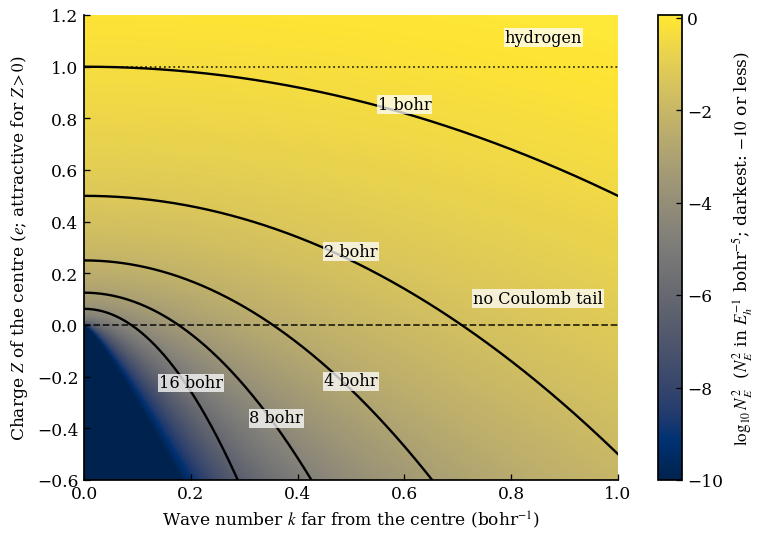

An electron with one unit of angular momentum (a p wave) approaches a fixed point charge $Z$ from far away. How much of its wave reaches the centre when it arrives with almost no energy?

The colour answers this for the exact Coulomb wave. Near the centre the radial function, normalized per unit energy, starts as $N_E r^2$, and brighter means larger $N_E^2$. Each black curve joins the points that share one turning radius $r_t$, where a classical electron would be turned back. $Z$ is varied continuously here to let the attraction fade away.

Start with the free wave, on the dashed line, and move left. You cross the curves for 2, 4, 8 and 16 bohr in turn. Multiply $k$ at each crossing by the radius on the curve: the product stays the same, about 1.4. So $r_t\propto 1/k$, and the barrier widens without limit as the electron slows. For this wave $N_E^2\propto k^3$, so between the first and last of these crossings it falls by $8^3=512$, or 2.7 units on the colour scale. At $k=0$ nothing is left.

Now follow the dotted line to the left edge. The colour hardly changes, and the curve you meet there gives a small, finite turning radius. The reason lies in two powers of $r$. In atomic units the centrifugal energy is $1/r^2$ and the attraction is $-Z/r$. The first dies away faster, so beyond $r=1/Z$ the attraction wins, even for an electron that starts with no energy at all. The other curves confirm it: each meets the left edge at $Z=1/r_t$.

This is why hydrogen in its ground state absorbs light at full strength from the ionization threshold on. When light frees an s electron from a negative ion, a neutral atom stays behind, with no Coulomb tail, and absorption into the p wave normally grows from zero.